Lecturer: Our model is the supply clamp of a 12 V power-management chip. A resistor R runs from the supply to a timing node, and a capacitor C from that node to ground. The node drives an inverter, whose output drives the gate of the clamp transistor. The inverter's pull-up transistor has its source on the supply and its gate on the node, so its source–gate voltage is the voltage u across R.

We take R and C as constant, let the inverter input draw no current, and let the pull-up conduct when u exceeds a fixed threshold magnitude V_T. The clamp is off while its gate is at ground. That gate starts there and has no charging path other than the pull-up. The unknowns are τ = RC and V_T.

Student: What do I get to find them from?

Lecturer: With C discharged, the supply rises linearly from zero to V_DD in a time t_r and then stays there. For each final voltage V_i we record the critical ramp time t_i at which the pull-up just reaches conduction. These readings are made for the exercise and rounded:

Reading 1: V₁ = 1.5 V, t₁ = 0.79 µs
Reading 2: V₂ = 3 V, t₂ = 2.14 µs
Reading 3: V₃ = 6 V, t₃ = 4.41 µs
Reading 4: V₄ = 12 V, t₄ = 8.70 µs

The times have independent relative standard errors σ = 2%, and the voltages are taken as error-free. Find τ and V_T, then decide whether a battery connection that ramps to 12 V in 10 µs leaves the clamp off.

Student: Why should the ramp time matter? The supply ends at the same voltage either way.

Lecturer: The pull-up responds to u, and u is proportional to the charging current. With supply voltage V(t), the node sits at V − u, so u/R = C d(V − u)/dt, or

du/dt + u/τ = dV/dt.

During the ramp dV/dt = V_DD/t_r, and the solution with u(0) = 0 is u = V_DD(τ/t_r)[1 − exp(−t/τ)], which grows with t. Afterwards dV/dt = 0 and u decays as exp[−(t − t_r)/τ]. The peak therefore comes at the end of the ramp:

u_max = V_DD(τ/t_r)[1 − exp(−t_r/τ)] = V_DD g(t_r/τ),   (1)

where g(x) = [1 − exp(−x)]/x. If u_max < V_T, the pull-up does not conduct and the clamp stays off.

Student: And above V_T the clamp fires?

Lecturer: That does not follow, because the pull-up must still charge the clamp gate against the inverter's pull-down. Our condition is sufficient for staying off. The readings mark the onset of pull-up conduction, so each obeys

V_T = V_i g(x_i), with x_i = t_i/τ.   (2)

Student: Two unknowns need two readings. I took 3 and 4, the closest to the battery voltage, and found no solution at all.

Lecturer: Then let us see when one exists. Define

s(x) = −d ln g/d ln x = 1 − x/[exp(x) − 1].   (3)

Since [exp(x) − 1]/x = 1 + x/2 + x²/6 + … increases from 1 without bound, s rises from 0 toward 1. In particular g falls with x, so a slower ramp gives a smaller peak. Take two readings a and b with t_a < t_b, and eliminate V_T from (2):

[1 − exp(−t_a/τ)]/[1 − exp(−t_b/τ)] = ρ, with ρ = (V_b/t_b)/(V_a/t_a).   (4)

The left side equals (t_a/t_b) g(x_a)/g(x_b). The derivative of its logarithm with respect to ln τ is s_a − s_b, where s_i = s(x_i), and this is negative. The left side tends to 1 as τ → 0 and to t_a/t_b as τ → ∞. So there is one solution if t_a/t_b < ρ < 1, and none otherwise. Your pair has ρ = 1.014.

Student: That is above 1, so the data refute the model.

Lecturer: But ρ contains the ratio of two times, so its relative standard error is √2 σ = 2.8%. Your value exceeds 1 by less than that. Readings 1 and 4 give ρ = 0.726, inside the allowed interval. Solving (4) numerically and then using (2) gives

τ = 0.609 µs and V_T = 0.841 V.

Student: You simply picked a pair that works.

Lecturer: Then test it on the two readings we left out. With these parameters, (2) predicts critical times of 2.11 µs at 3 V and 4.35 µs at 6 V. The readings lie 1.6% and 1.5% higher, each within one standard error.

Student: All four are equally precise, though. Why should one pair be better than another?

Lecturer: Carry the errors through to first order. Let ε_i = δt_i/t_i be the relative error of a reading. Differentiating the logarithm of (2) at fixed V_i gives

δ ln V_T = −s_i (ε_i − δ ln τ).

Write this for a and for b, and solve the two linear equations:

δ ln τ = (s_b ε_b − s_a ε_a)/(s_b − s_a),
δ ln V_T = s_a s_b (ε_b − ε_a)/(s_b − s_a).   (5)

Independent errors add in squares, so the relative standard errors are

σ_τ = σ √(s_a² + s_b²)/(s_b − s_a),
σ_V = √2 σ s_a s_b/(s_b − s_a).   (6)

Both are divided by the difference of the two sensitivities. For readings 1 and 4, s₁ = 0.512 and s₄ = 0.99999, so σ_τ = 4.6% and σ_V = 3.0%. For your pair, evaluated at the model's critical times, s₄ − s₃ = 0.0057, and σ_V/σ becomes 250. That first-order error exceeds V_T itself, so your pair does not fix the threshold.

Student: It must measure something.

Lecturer: Rewrite (2) as

V_T/τ = (V_i/t_i)[1 − exp(−x_i)].

The exponential is 8.0 × 10⁻⁴ for reading 3 and smaller still for reading 4. Both readings therefore measure nearly the same thing, the slope V_T/τ = 1.38 V/µs. By (1), u_max < τV_DD/t_r, so any linear ramp gentler than this slope leaves the clamp off. For reading 1 the exponential is 0.27, and that term separates τ from V_T.

Condition (2) traces the curve V_DD = V_T/g(t_r/τ), drawn here with τ = 0.609 µs and V_T = 0.841 V together with the four readings; below it the pull-up does not conduct. Readings 3 and 4 lie where the curve has merged with the line V_DD = (V_T/τ)t_r, so they fix only that ratio. Reading 1 lies in the bend, where the curve leaves the line and levels off toward V_T for fast ramps.

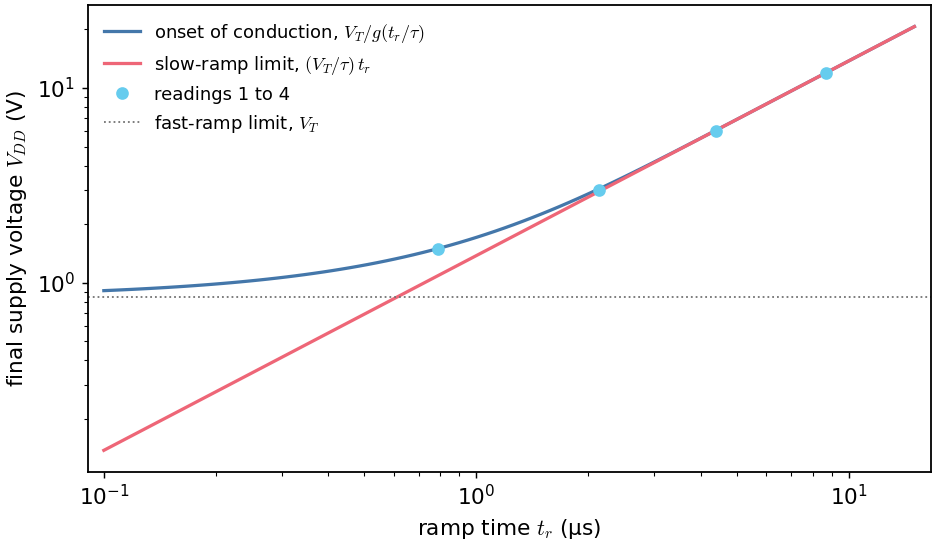

Student: Now the battery. For 10 µs, (1) gives u_max = 0.731 V, so the ratio M = u_max/V_T is 0.870. But δ ln M = s_r δ ln τ − δ ln V_T, with s_r = s(t_r/τ). Adding those two errors in squares, I get 5.5%, which uses up much of the margin.

Lecturer: They are not independent, since both come from the same two readings. From (5), their correlation coefficient is

(s_a + s_b)/√[2(s_a² + s_b²)] = 0.95.

Substitute (5) first, and square afterwards:

δ ln M = [s_a(s_b − s_r) ε_a + s_b(s_r − s_a) ε_b]/(s_b − s_a).   (7)

Here s_r is close to s₄, so the coefficient of ε₁ nearly vanishes and that of ε₄ is close to 1. The relative standard error of M is 2.0%. Thus M lies 7.5 standard errors below 1, and the model clamp stays off during this connection.

Student: Reading 4 alone told me that a slower ramp to the same voltage is safe. What did reading 1 buy?

Lecturer: Predictions that need τ and V_T separately. Let the battery contact close abruptly, t_r → 0. Then g → 1, so u starts at V_DD and decays as V_DD exp(−t/τ). The pull-up conducts for

t_on = τΛ, with Λ = ln(V_DD/V_T).

Its error is δ ln t_on = δ ln τ − (δ ln V_T)/Λ, and inserting (5) gives

δ ln t_on = [s_b(1 − s_a/Λ) ε_b − s_a(1 − s_b/Λ) ε_a]/(s_b − s_a).

With readings 1 and 4, an abrupt connection to 12 V keeps the pull-up conducting for 1.62 µs, with a relative standard error of 3.6%.